Student: This attempt is wrong, but I cannot find the fault. I want the differential conductance G = dI/dV of a model Al/AlOx/Cu junction at V = 20 µV and B = 5 mT. The oxide barrier, of normal-state resistance R_T, covers one end of a diffusive copper finger of resistance R_D. The other end joins a normal reservoir. I assume R_T = 1000 Ω, R_D = 10 Ω, length L = 2 µm, width w = 200 nm and diffusion constant D = 100 cm²/s, so all numbers are the model's.

Lecturer: State your premises.

Student: Zero temperature, elastic scattering, no pairing interaction in the copper, low barrier transparency, and eV far below the aluminium gap, which I take as unaffected by the field. The pair amplitude is sin θ, with θ = π/2 in the aluminium and θ = 0 in the reservoir. Primes are derivatives in ξ = x/L, measured from the barrier. With r = R_D/R_T and θ₀ = θ(0), the Kupriyanov–Lukichev boundary condition and the Usadel kinetic equation give, at energy eV,

−θ′(0) = r cos θ₀, θ(1) = 0, (1)

1/G = R_T/Re(sin θ₀) + R_D ∫₀¹ dξ/cosh²(Im θ). (2)

My wrong attempt follows circuit theory:

(a) θ″ = 0, so θ = θ₀(1 − ξ).
(b) By (1), θ₀/R_D = cos θ₀/R_T.
(c) By (2), 1/G = R_D + R_T/sin θ₀.
(d) For R_T ≫ R_D, θ₀ ≈ r, so G ≈ R_D/R_T² = 10 µS (wrong at this V and B).

Lecturer: Here is the symptom. Your answer contains neither V nor B, so it has no zero-bias peak. And doubling the finger's length at fixed cross-section doubles your G at any bias.

Student: But that is reflectionless tunnelling! More resistance behind the barrier raises θ₀, and the barrier conducts better.

Lecturer: Provided the pair amplitude reaches the added copper. Take an unscreened field perpendicular to the finger's plane, no net supercurrent, and θ uniform across the width. The Usadel equation is then

θ″ = −2iε sin θ + b sin θ cos θ, (3)

where ε = eV/E_Th and E_Th = ħD/L² is the Thouless energy. With y measured from the centre line and A_x = −By, averaging over the width gives

b = L²⟨(2eA_x/ħ)²⟩ = (π²/3)(Φ/Φ₀)²,

where Φ = BwL and Φ₀ = h/2e. For small θ,

θ″ = z²θ, z² = b − 2iε, Re z ≥ 0. (4)

The amplitude decays over L/Re z = 539 nm, less than the length you already have. The faulty line is (a): it sets ε = b = 0.

Student: But I assumed eV far below the gap. Isn't that zero energy?

Lecturer: That fixes the angle in the aluminium. The finger's scale is E_Th = 1.65 µeV, so ε = 12.2. Your flux is Φ/Φ₀ = 0.967, so b = 3.08. You dropped a coefficient of magnitude |z²| = 24.5.

Student: Then is circuit theory useless?

Lecturer: At V = B = 0, lines (a) to (c) hold for any r. They give your (d) for R_T ≫ R_D. For R_T ≪ R_D they give θ₀ → π/2 and 1/G ≈ R_D + R_T.

The same restriction applies to an island at angle θ, joined to the superconductor and the reservoir by tunnel conductances G₁ and G₂. The sine of the angle drop across each barrier enters the current balance, G₁ cos θ = G₂ sin θ, and its cosine multiplies the conductance. Hence 1/G = 1/(G₁ sin θ) + 1/(G₂ cos θ), or G = G₁²G₂²/(G₁² + G₂²)^(3/2).

Student: How do I mend my finger calculation?

Lecturer: For r ≪ 1, θ is of order r, so use (4) with θ′(0) = −r and θ(1) = 0:

θ = r sinh[z(1 − ξ)]/(z cosh z), θ₀ = r (tanh z)/z.

In (2) the first term is now R_T/Re θ₀, at least of order R_T/r. The second is at most R_D = rR_T. To leading order in r,

G = (R_D/R_T²) F, F = Re[(tanh z)/z]. (5)

Your result is the limit z → 0. At B = 0, put s = √ε for V > 0, so that z = (1 − i)s and

F = (sinh 2s + sin 2s)/[2s(cosh 2s + cos 2s)].

This falls to one half at eV = 1.56 E_Th and tends to 1/(2√ε) at large ε. At V = 0, z = πΦ/(√3 Φ₀), and F falls to one half at Φ = 1.06 Φ₀. A bias of order E_Th/e, or about one flux quantum through the area wL, halves the peak.

Where, then, does your answer hold? The plot shows G from (5) against V for your junction, at B = 0 and at B = 5 mT: your constant 10 µS meets only the top of the zero-field peak. The field lowers and broadens the peak, and your bias of 20 µV lies far out in the tail of both curves.

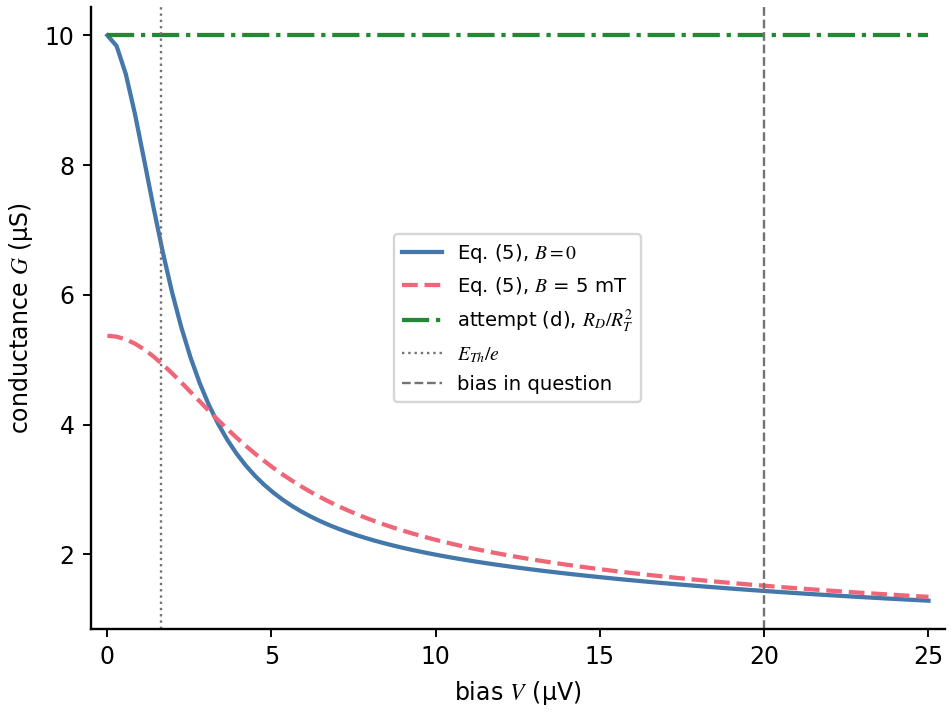

Student: Does that cure the symptom?

Lecturer: Yes. For Re z ≫ 1, F ≈ Re(1/z). Both R_D and z are proportional to L, so L cancels. At your V and B, doubling L multiplies G by 1.00 instead of 2.

Student: And how large was my error?

Lecturer: Equation (5) gives:

Zero bias, zero field: G = 10 µS.
Your field alone: G = 5.37 µS.
Your bias alone: G = 1.43 µS.
Both together: G = 1.51 µS.

Student: Both together give more than the bias alone. Shouldn't the two suppressions multiply?

Lecturer: No, they add inside z². Here F ≈ cos(arg z)/|z|, and the field turns z toward the real axis, which outweighs the increase of |z|. The model's conductance is 1.51 µS, and your 10 µS is too large by a factor of 6.6.